Source-drain partition of the channel charge in a long-channel HEMT

Premises and conventions. The gated channel of a high-electron-mobility transistor runs from the source end x = 0 to the drain end x = L and has width W. V_G, V_S and V_D are the gate, source-end and drain-end potentials against a common reference, V(x,t) is the channel potential, and V_DS = V_D − V_S ≥ 0. The local overdrive is

u(x,t) = V_G − V_T − V(x,t),

with u_s = V_G − V_T − V_S > 0 at the source end and u_d = V_G − V_T − V_D ≥ 0 at the drain end. The fixed polarisation charge enters through the constant threshold voltage V_T. The electron sheet charge has magnitude C u per area, with a uniform gate capacitance C per area (gradual-channel premise). Electrons move by drift with a uniform, constant mobility μ. No charge is trapped, and no conduction current crosses the barrier.

Terminal currents i_S and i_D count as positive when conventional current enters the device. The channel charges Q_S and Q_D assigned to the terminals are negative, and |Q_S| and |Q_D| are their magnitudes. The abbreviations are r = u_d/u_s, so that 0 ≤ r ≤ 1, and C₀ = W L C.

Problem 1. Weights from charge conservation

Show that the drain current splits into a transport part, fixed by the instantaneous end overdrives, and the time derivative of a charge in which each channel element carries the weight x/L. Find the corresponding weight for the source.

Solution. Let J(x,t) be the conventional channel current in the +x direction. The charge per length is −W C u, so conservation of charge reads

∂J/∂x = W C ∂u/∂t.

Integration by parts gives

∫₀ᴸ J dx = L J(L) − ∫₀ᴸ x (∂J/∂x) dx.

Inserting the conservation law and dividing by L,

J(L) = (1/L) ∫₀ᴸ J dx + d/dt [ W C ∫₀ᴸ (x/L) u dx ].

Current entering at the drain flows towards −x, hence i_D = −J(L). With the definitions

I_T = −(1/L) ∫₀ᴸ J dx,
Q_D = −W C ∫₀ᴸ (x/L) u dx,

the drain current is

i_D = I_T + dQ_D/dt.

For the source, integrate by parts with x − L in place of x:

∫₀ᴸ J dx = L J(0) + ∫₀ᴸ (L − x)(∂J/∂x) dx.

Since i_S = J(0),

i_S = −I_T + dQ_S/dt,
Q_S = −W C ∫₀ᴸ (1 − x/L) u dx.

The two weights add to 1, so Q_S + Q_D is the whole channel charge. These are the Ward-Dutton weights.

The transport part follows from the drift law. The electric field along x is −∂V/∂x = ∂u/∂x, and therefore

J = W μ C u ∂u/∂x.

The integrand is the derivative of u²/2, which gives

I_T = W μ C (u_s² − u_d²)/(2L).

This holds at every instant, whatever the shape of u between the ends. Consequently, when the device passes from one steady state to another, the time integral of i_D − I_T equals the difference of the two static values of Q_D. The path between the states drops out.

Problem 2. The static overdrive profile

Find u(x) in the steady state.

Solution. In the steady state J is uniform and equals −I_T. The drift law becomes

−W μ C u du/dx = I_T.

Integrating from the source end to x,

W μ C (u_s² − u²)/2 = I_T x.

Inserting I_T from Problem 1 removes the mobility, the width and the capacitance:

u² = u_s² − (u_s² − u_d²) x/L.

With the scaled variables v = u/u_s and ξ = x/L this is

v² = 1 − (1 − r²) ξ.

The square of the overdrive falls linearly along the channel. For r < 1 the relation can be inverted and differentiated:

ξ = (1 − v²)/(1 − r²),
dξ = −2v dv/(1 − r²).

Position can thus be replaced by overdrive as the variable of integration, with v running from 1 at the source to r at the drain.

Problem 3. The total channel charge

Compute |Q| = |Q_S| + |Q_D| in the steady state.

Solution. Write |Q| = C₀ u_s g_T(r). Then

g_T = ∫₀¹ v dξ = [2/(1 − r²)] ∫ᵣ¹ v² dv = (2/3)(1 − r³)/(1 − r²).

The common factor 1 − r cancels, which leaves

|Q| = (2/3) W L C u_s (1 + r + r²)/(1 + r).

At r = 1 the integrand v is 1 throughout the channel, so the integral is 1. The reduced formula gives the same value and therefore covers the whole interval 0 ≤ r ≤ 1. At r = 0 it gives |Q| = (2/3) C₀ u_s.

Problem 4. The drain and source charges

Evaluate |Q_D| and |Q_S| for the static profile.

Solution. Write |Q_D| = C₀ u_s g_D(r). The weight is ξ = (1 − v²)/(1 − r²), so

g_D = ∫₀¹ ξ v dξ = [2/(1 − r²)²] ∫ᵣ¹ (v² − v⁴) dv.

The integral over v is (1 − r³)/3 − (1 − r⁵)/5 = (2 − 5r³ + 3r⁵)/15, hence

g_D = 2(2 − 5r³ + 3r⁵)/[15(1 − r²)²].

The numerator has a double zero at r = 1:

2 − 5r³ + 3r⁵ = (1 − r)² (2 + 4r + 6r² + 3r³).

Multiplying out the right-hand side confirms this, since the terms in r, r² and r⁴ cancel and those in r³ add to −5r³. Because (1 − r²)² = (1 − r)²(1 + r)², the factor (1 − r)² drops out:

|Q_D| = W L C u_s (4 + 8r + 12r² + 6r³)/[15(1 + r)²].

The source charge is the total less the drain charge. On the common denominator the total reads

g_T = 10(1 + r)(1 + r + r²)/[15(1 + r)²] = (10 + 20r + 20r² + 10r³)/[15(1 + r)²].

Subtraction gives

|Q_S| = W L C u_s (6 + 12r + 8r² + 4r³)/[15(1 + r)²].

Interchanging the two ends provides a check. Replacing u_s by u_d and r by 1/r in |Q_D| must give |Q_S|, and indeed r g_D(1/r) = g_S(r), where g_S = |Q_S|/(C₀ u_s).

Problem 5. From the uniform channel to saturation

Find the drain share s = |Q_D|/|Q| at r = 1 and in saturation, and show that it varies monotonically between these limits.

Solution. Dividing the results of Problems 4 and 3,

s(r) = (2 + 4r + 6r² + 3r³)/[5(1 + r)(1 + r + r²)].

At r = 1 the numerator is 15 and the denominator 30, so s = 1/2. The channel is then uniform and the two ends are equivalent.

Saturation is reached where the static current stops rising with V_D. Since ∂u_d/∂V_D = −1, the current of Problem 1 has the slope

∂I_T/∂V_D = W μ C u_d/L,

which vanishes at u_d = 0, that is, at r = 0. There

|Q_D| = (4/15) C₀ u_s,
|Q_S| = (6/15) C₀ u_s,
s = 2/5.

This is the 40/60 drain/source split.

For the interval between, differentiate s. With D = (1 + r)(1 + r + r²) = 1 + 2r + 2r² + r³, the quotient rule gives

ds/dr = [(4 + 12r + 9r²) D − (2 + 4r + 6r² + 3r³)(2 + 4r + 3r²)]/(5D²).

The constant terms and the terms in r⁴ and r⁵ cancel:

ds/dr = r(4 + 7r + 4r²)/(5D²).

This is positive for r > 0. As the drain voltage rises from zero to saturation, r falls from 1 to 0 and the drain share falls steadily from 1/2 to 2/5. Values from the formulas are:

r | |Q_D|/(C₀u_s) | |Q_S|/(C₀u_s) | s
0 | 0.267 | 0.400 | 0.400
1/4 | 0.292 | 0.408 | 0.417
1/2 | 0.348 | 0.430 | 0.448
3/4 | 0.420 | 0.461 | 0.476
1 | 0.500 | 0.500 | 0.500

Problem 6. Near-zero drain voltage

Let δ = V_DS/u_s = 1 − r be small. Expand the drain share to second order in δ. Then find how Q_S and Q_D respond to small changes of the three potentials about V_DS = 0.

Solution. The difference of the two charges measures the departure from equal shares:

g_S − g_D = (2 + 4r − 4r² − 2r³)/[15(1 + r)²] = 2(1 − r)(1 + 3r + r²)/[15(1 + r)²].

Since 1/2 − s = (g_S − g_D)/(2g_T),

1/2 − s = (1 − r)(1 + 3r + r²)/[10(1 + r)(1 + r + r²)].

Now put r = 1 − δ:

1/2 − s = δ(5 − 5δ + δ²)/[10(2 − δ)(3 − 3δ + δ²)].

To first order in δ, the product in the denominator is 6 − 9δ. The fraction multiplying δ is then (1/12)(1 − δ)(1 + 3δ/2) = (1/12)(1 + δ/2) to the same order, so

s = 1/2 − δ/12 − δ²/24 + O(δ³).

The expansion of the drain share in δ is plotted to first and second order beside the full s(r) at r = 1 − δ, from the uniform channel at δ = 0 to saturation at δ = 1; no other parameter enters. The second-order curve stays close to the full result over the lower half of the range, then falls below it and ends at 0.375 instead of 0.400. The first-order line lies above the full result for all δ > 0.

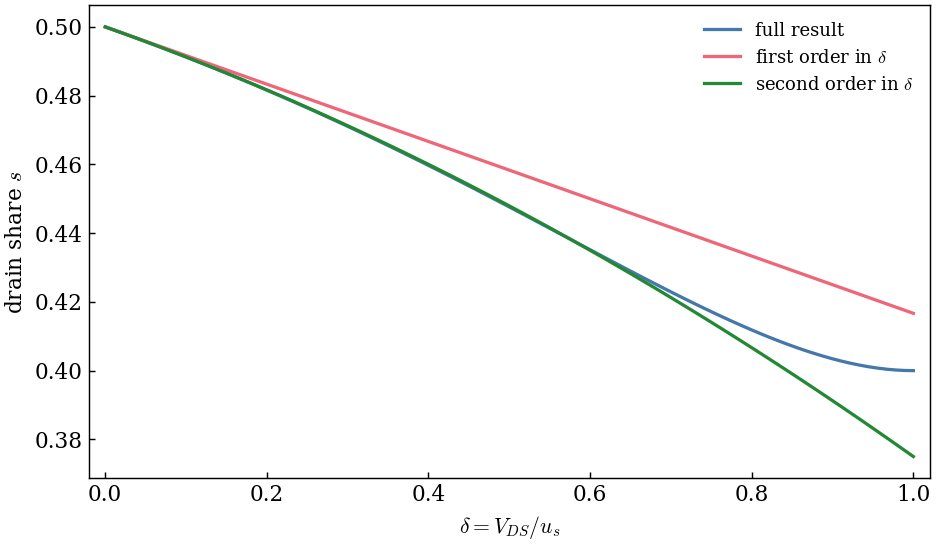

For the responses, use |Q_D| = C₀ u_s g_D(u_d/u_s). The chain rule gives, at r = 1,

∂|Q_D|/∂u_d = C₀ g_D′(1),
∂|Q_D|/∂u_s = C₀ [g_D(1) − g_D′(1)].

Differentiating g_D gives g_D′(1) = (50·60 − 30·60)/60² = 1/3, and g_D(1) = 1/2. Hence, to first order in V_DS,

|Q_D| = C₀ (u_s/6 + u_d/3),
|Q_S| = C₀ (u_s/3 + u_d/6),

where the second line follows by interchange of the ends. The charges are Q_D = −|Q_D| and Q_S = −|Q_S|, and u_s and u_d fall when V_S and V_D rise. The responses are therefore

∂Q_D/∂V_D = ∂Q_S/∂V_S = C₀/3,
∂Q_D/∂V_S = ∂Q_S/∂V_D = C₀/6,
∂Q_D/∂V_G = ∂Q_S/∂V_G = −C₀/2.

For each charge the three derivatives add to zero, as they must when a common shift of all potentials changes nothing.

Two different divisions thus hold at the same bias point. A small change of the gate potential is supplied in equal parts by source and drain. A small change of the drain potential alone alters the channel charge by C₀/2 per volt, and the drain supplies 2/3 of that change.

Problem 7. A GaN switch held in the on-state

A model GaN switch has a gate width of 100 mm and a gate length of 1 μm. Its source-end overdrive is 4 V, and V_DS = 0.1 V lies across the gated channel. The gate barrier is treated as a plate capacitor with an assumed relative permittivity ε_b = 9 and an assumed thickness d = 20 nm. The assumed electron mobility is 1500 cm²/(V s).

(a) Find the channel charge, its partition and the transport current.
(b) The gate potential is raised so that the source-end overdrive goes from 3 V to 4 V at fixed V_S and V_D. Which charge does each end supply?
(c) The drain potential is raised from V_DS = 0 to V_DS = 0.1 V at the source-end overdrive of 4 V. Which share of the charge change passes through the drain?

In (b) and (c) the device starts and ends in a steady state, and the transport part I_T is not counted.

Solution. (a) The plate capacitor has C = ε_b ε₀/d, which gives C₀ = W L C = 398 pF. The electron sheet density at the source end is C u_s/e = 9.95 × 10¹² cm⁻², with e the elementary charge. The overdrive ratio is

r = 1 − V_DS/u_s = 0.9750.

The formulas of Problems 3 and 4 yield

|Q| = 1.574 nC,
|Q_D| = 0.7836 nC,
|Q_S| = 0.7903 nC.

The drain share is 49.79 %, and the second-order expansion of Problem 6 gives 49.79 %. Applying the saturation share 2/5 to the same total would assign 0.6296 nC to the drain, which is less than the charge found here. The transport current is

I_T = W μ C (u_s² − u_d²)/(2L) = 23.6 A.

(b) By Problem 1, the time integral of the charging part of each terminal current is the difference of the static charges. At the lower overdrive the ratio is r = 0.9667. The magnitudes of the charges supplied are

Δ|Q_D| = 0.1992 nC,
Δ|Q_S| = 0.1992 nC.

The drain supplies 50.00 % of the added electron charge. The near-equality follows from the charge difference in Problem 6,

|Q_S| − |Q_D| = 2C₀ V_DS (1 + 3r + r²)/[15(1 + r)²],

which tends to C₀ V_DS/6 for r → 1. To first order in V_DS it does not depend on the overdrive, so it cancels when two gate settings are subtracted.

(c) At V_DS = 0 each end holds C₀ u_s/2. Raising the drain potential removes electron charge of magnitude

C₀ u_s − |Q| = 19.84 pC

from the channel. The part assigned to the drain is

C₀ u_s/2 − |Q_D| = 13.24 pC,

a share of 66.74 %. The limiting value for V_DS → 0 is 2/3, from Problem 6.

In this model switch the stored charge and the gate-driven charge divide almost equally between the ends, while a change driven from the drain divides close to 2 : 1 in favour of the drain. All three divisions follow from the same pair of charge functions |Q_D| and |Q_S|. The values in nanocoulombs, picocoulombs and amperes belong to the assumed barrier and mobility. The shares depend on u_s and V_DS alone, since C₀ cancels in them.